Helical Shiba chain: a wrong projection and its repair

The first attempt in these notes is wrong. It drops the spin overlaps between different impurities, and so finds a gapped topological phase in a ferromagnetic chain without spin-orbit coupling. Its faulty equations are labelled W1 and W2. The equations with plain numbers stand.

1. Model and starting point

My setting is a chain of Fe atoms with a spin spiral on a Re surface. I represent it by classical spins of length S with fixed directions n_j, placed at x_j = jd along a line in a three-dimensional isotropic s-wave superconductor. The model has no surface, no spin-orbit coupling and no potential scattering. The gap Δ is real and uniform, and the exchange J > 0 is a contact interaction. In the Nambu basis (ψ↑, ψ↓, ψ↓†, −ψ↑†), with Pauli matrices σ for spin and τ for particle and hole,

H = η τ_z + Δ τ_x − JS Σ_j n_j·σ δ(r − r_j),

where η is the kinetic energy measured from the Fermi level. The spiral is planar:

n_j = (sin 2k_h x_j, 0, cos 2k_h x_j).

Neighbouring spins thus enclose the angle θ = 2k_h d, and I take 0 ≤ θ ≤ π. The spinors along and against n_j are

|↑_j⟩ = (cos k_h x_j, sin k_h x_j), |↓_j⟩ = (−sin k_h x_j, cos k_h x_j). (1)

For |E| < Δ I put w = √(Δ² − E²) and M = (E + Δτ_x)/w. The host Green function in momentum space is (E + ητ_z + Δτ_x)/(E² − η² − Δ²). Averaging a plane wave over directions gives sin(kr)/(kr). With ξ = ħv_F/Δ and the premise k_Fξ ≫ 1, I set k = k_F + η/(ħv_F) in the sine and k = k_F in the denominator. Integrating over η with a constant density of states per spin ν₀ gives

G(r) = −πν₀ exp(−wr/ħv_F) [M sin k_F r + τ_z cos k_F r]/(k_F r),

and G(0) = −πν₀M for a cutoff symmetric about the Fermi level.

A subgap state obeys ψ(r) = −JS Σ_j G(r − r_j) n_j·σ ψ(r_j). I define χ_j = n_j·σ ψ(r_j), a = πν₀JS, x_ij = x_i − x_j and r_ij = |x_ij|. Since (n_j·σ)² = 1,

(n_i·σ/a − M) χ_i = −Σ_(j≠i) G(r_ij) χ_j/(πν₀). (2)

Let |+⟩ = (1, 1)/√2 and |−⟩ = (−1, 1)/√2 be the eigenvectors of τ_x. For a single impurity the right side of (2) is absent. The state |+,↑_i⟩ then solves it when 1/a = √((Δ + E)/(Δ − E)), that is at E = ε₀ with

ε₀ = Δ(1 − a²)/(1 + a²). (3)

Its partner |−,↓_i⟩ lies at −ε₀.

I take deep Shiba states, with a near 1, and a dilute chain, with k_F d ≫ 1 and all band energies small against Δ. I work to first order in ε₀/Δ, E/Δ and the coupling between sites. The operator on the left of (2) becomes (ε₀ − E)/Δ on |+,↑_i⟩ and −(ε₀ + E)/Δ on |−,↓_i⟩. On the other two states it equals ±2 at a = 1 and E = 0, so these enter the energy at second order and I drop them. On the right I set E = 0. With

χ_j = u_j |+,↑_j⟩ + v_j |−,↓_j⟩,

equation (2) becomes an eigenvalue problem for (u, v) with eigenvalue E. The on-site energies are ε₀ and −ε₀, and two different sites are coupled by the matrix elements of

V_ij = −A(r_ij) τ_x − B(r_ij) τ_z, (4)

A(r) = Δ exp(−r/ξ) sin(k_F r)/(k_F r),
B(r) = Δ exp(−r/ξ) cos(k_F r)/(k_F r).

2. The attempt (wrong)

V_ij contains no spin matrix, so I ignore the spin parts of the states and take its elements between |+⟩ and |−⟩ alone. I need ⟨±|τ_x|±⟩ = ±1 and ⟨+|τ_z|−⟩ = −1; the other elements, ⟨+|τ_x|−⟩ and ⟨±|τ_z|±⟩, vanish. The hopping h_ij, which couples u_i to u_j, and the pairing D_ij, which couples u_i to v_j, come out as

h_ij = −A(r_ij), D_ij = B(r_ij). (W1, wrong)

For a Bloch wave exp(ikx_j) I write q = kd, K = k_F d and λ = d/ξ. The lattice sums, over n ≥ 1, are the imaginary and real parts of the series for −ln(1 − exp(−λ + ix)):

f(x) = Σ exp(−nλ) sin(nx)/n = arctan[sin x/(exp(λ) − cos x)],
g(x) = Σ exp(−nλ) cos(nx)/n = −½ ln[1 − 2 exp(−λ) cos x + exp(−2λ)].

With them I define two even, 2π-periodic functions:

h_w(q) = ε₀ − 2 Σ A(nd) cos nq = ε₀ − (Δ/K)[f(K + q) + f(K − q)],
P_w(q) = 2 Σ B(nd) cos nq = (Δ/K)[g(K + q) + g(K − q)]. (5)

With Pauli matrices ρ acting on (u, v), W1 gives

H(q) = h_w ρ_z + P_w ρ_x, E = ±√(h_w² + P_w²). (W2, wrong)

All my parameters are assumed, so the numbers belong to the model and not to Fe on Re. I assume Δ = 0.3 meV, k_F = 10 nm⁻¹, d = 2 nm, ξ = 40 nm, a = 1.01 and a spiral with 4 sites per turn, θ = π/2. Then K = 20, λ = 0.0500 and ε₀ = −2.99 μeV.

I find h_w(0) = −31.7 μeV and h_w(π) = 13.8 μeV. The gap, defined as the smallest positive energy over q, is 12.9 μeV. The two values of h_w have opposite signs, so I invoke Kitaev's sign criterion and reach the wrong answer: the chain is a topological superconductor with this gap and a Majorana mode at each end, whatever the pitch of the spiral.

3. The symptom

The pitch has vanished from the answer. W2 therefore claims the same gap for k_h = 0, a ferromagnetic chain. There every n_j points along z, and the full Hamiltonian commutes with σ_z. All the u states have σ_z = +1 and all the v states have σ_z = −1, so no matrix element can connect them. The pairing must vanish, yet W1 gives a nearest-neighbour pairing of 5.82 μeV. In terms of electrons, a singlet condensate cannot supply a pair of parallel spins while spin is conserved.

Fermi statistics gives a second sign. Particle-hole conjugation is −τ_yσ_y combined with complex conjugation, and it exchanges |+,↑_j⟩ and |−,↓_j⟩. Hence u_j and v_j are the particle and hole amplitudes of one fermion c_j per site, and the pairing term is ½ Σ D_ij c_i†c_j† plus its conjugate. The symmetric part of D_ij cancels from this sum. A valid pairing is odd in q and vanishes at q = 0 and π. Mine is symmetric, with P_w(0) = −1.81 μeV and P_w(π) = −14.8 μeV.

The promised end modes are also missing. Because h_w and P_w are both even, the point (h_w, P_w) retraces its own path as q crosses the zone, and it winds zero times around the origin. When I diagonalise W1 on an open chain of 40 sites, the lowest positive level lies at 9.69 μeV, with nothing close to zero.

4. The faulty line

The fault is in W1. An operator without spin matrices acts as the identity on spin, and the identity between spinors of different sites gives their overlap. Each element of (4) is a τ element times such an overlap. From (1),

⟨↑_i|↑_j⟩ = ⟨↓_i|↓_j⟩ = cos k_h x_ij,
⟨↑_i|↓_j⟩ = −⟨↓_i|↑_j⟩ = sin k_h x_ij. (6)

In W1 I replaced all four by 1. No spin texture allows that, because completeness requires |⟨↑_i|↑_j⟩|² + |⟨↑_i|↓_j⟩|² = 1, and my replacement makes this sum 2.

5. The mended derivation

Restoring (6) gives h_ii = ε₀, D_ii = 0 and, for i ≠ j,

h_ij = −Δ [sin(k_F r_ij)/(k_F r_ij)] exp(−r_ij/ξ) cos k_h x_ij,
D_ij = Δ [cos(k_F r_ij)/(k_F r_ij)] exp(−r_ij/ξ) sin k_h x_ij. (7)

The eigenvalue problem reads Eu = hu + Dv and Ev = −Du − hv. The sine contains the signed separation x_ij, so D is antisymmetric, and it vanishes for k_h = 0. Both requirements of section 3 are met. This is a Kitaev chain with hopping and pairing of range ξ.

Put b = k_h d = θ/2. The Fourier transform of D is −iP(q), and

H(q) = h(q) ρ_z + P(q) ρ_y, E = ±√(h² + P²),

h(q) = ε₀ − 2 Σ A(nd) cos nb cos nq,
P(q) = 2 Σ B(nd) sin nb sin nq.

The product formulas for sines and cosines reduce these to the sums (5):

h(q) = ½[h_w(q − b) + h_w(q + b)],
P(q) = ½[P_w(q − b) − P_w(q + b)]. (8)

Now h is even and P is odd. Suppose the spectrum is gapped. As q runs from 0 to π, the point (h, P) starts and ends on the h axis, so it turns about the origin by mπ with m an integer. The other half of the zone is the mirror image and adds the same angle, which makes m the winding number. It is odd when the two end points lie on opposite sides of the origin. By the bulk-boundary correspondence, a gapped chain is therefore topological, with an unpaired Majorana mode at each end, when

h(q = 0) h(q = π) < 0, (9)

the two points being k = 0 and k = π/d. This argument needs P(0) = P(π) = 0, so I had no right to apply it to W2.

By (8), h(0) = h_w(b) and h(π) = h_w(π − b). The attempt sampled h_w at 0 and π, whereas the correct criterion samples it at b and π − b. Differentiating (5) gives

dh_w/dq = (Δ/K) sinh λ sin K sin q / ([cosh λ − cos(K + q)][cosh λ − cos(K − q)]).

For sin K ≠ 0, h_w is thus monotonic between 0 and π and has at most one zero q₀ there. Condition (9) holds when that zero exists and

b < q₀ < π − b. (10)

Neither collinear chain is a gapped topological superconductor. At θ = 0, P vanishes and h = h_w, so a sign change of h means that the band crosses zero energy. At θ = π, pairing survives between antiparallel spins, where spin conservation allows it. But then h(0) = h(π) = h_w(π/2), and (9) fails.

6. Size of the error

I keep the assumed parameters and vary θ. The gaps come from minimising the positive branch of W2 or of (8). On a grid across the zone all these bands stay below Δ/5, in line with the premise of small energies. The entries are in μeV.

Case | h(0) | h(π) | gap | verdict
Attempt, any θ (wrong) | −31.7 | 13.8 | 12.9 | "topological"
Mended, θ = 0 | −31.7 | 13.8 | 0 | gapless
Mended, θ = π/2 | −30.6 | 13.7 | 9.26 | topological
Mended, θ = π | 12.6 | 12.6 | 11.1 | trivial

For the spiral with θ = π/2, the attempt makes the nearest-neighbour hopping and pairing too large by a factor √2. It also keeps a second-neighbour hopping and a fourth-neighbour pairing, both of which vanish in (7). It overestimates the gap by 3.65 μeV, or 39 percent of the correct value.

Its verdict for this spiral agrees with the correct one because q₀ = 1.19 happens to lie between π/4 and 3π/4. The mended model has |m| = 1, and it does contain the end modes. On the open chain of 40 sites, (7) gives a pair of levels at ±0.0031 μeV, less than a twentieth of the gap, and the next level lies at 9.33 μeV.

For other pitches the verdict itself fails. Since q₀ < π/2, condition (10) requires θ < 2q₀ = 0.755π. Every gapped spiral with a larger angle is trivial, although the attempt calls it topological. For the ferromagnetic chain the whole claimed gap of 12.9 μeV is error: the true band of the model passes through zero energy at q = ±q₀.

The mended h(0) climbs steeply with θ and changes sign at θ = 2q₀ = 0.755π, while h(π) stays positive, so criterion (9) holds only to the left of the marked angle. The two flat lines are the attempt's h_w(0) and h_w(π), which keep opposite signs at every pitch. All curves use the assumed parameters, with K = 20, λ = 0.0500 and ε₀ = −2.99 μeV.

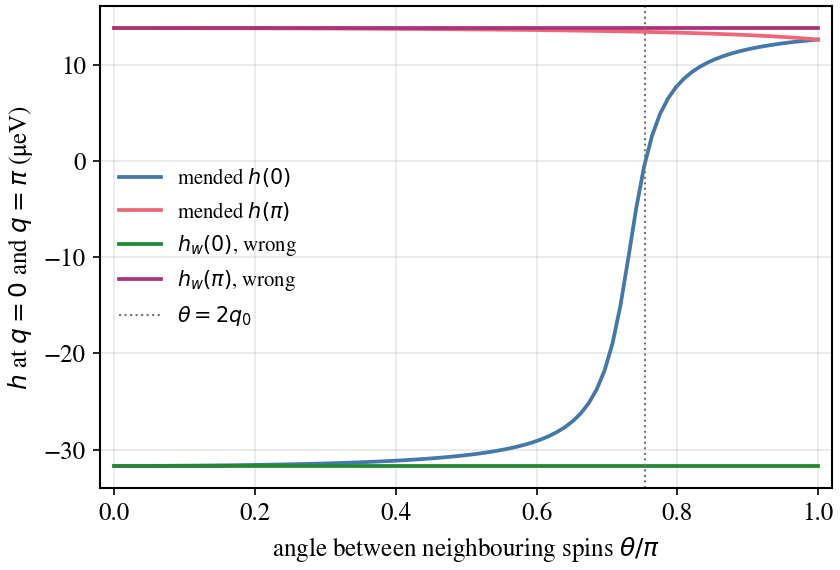

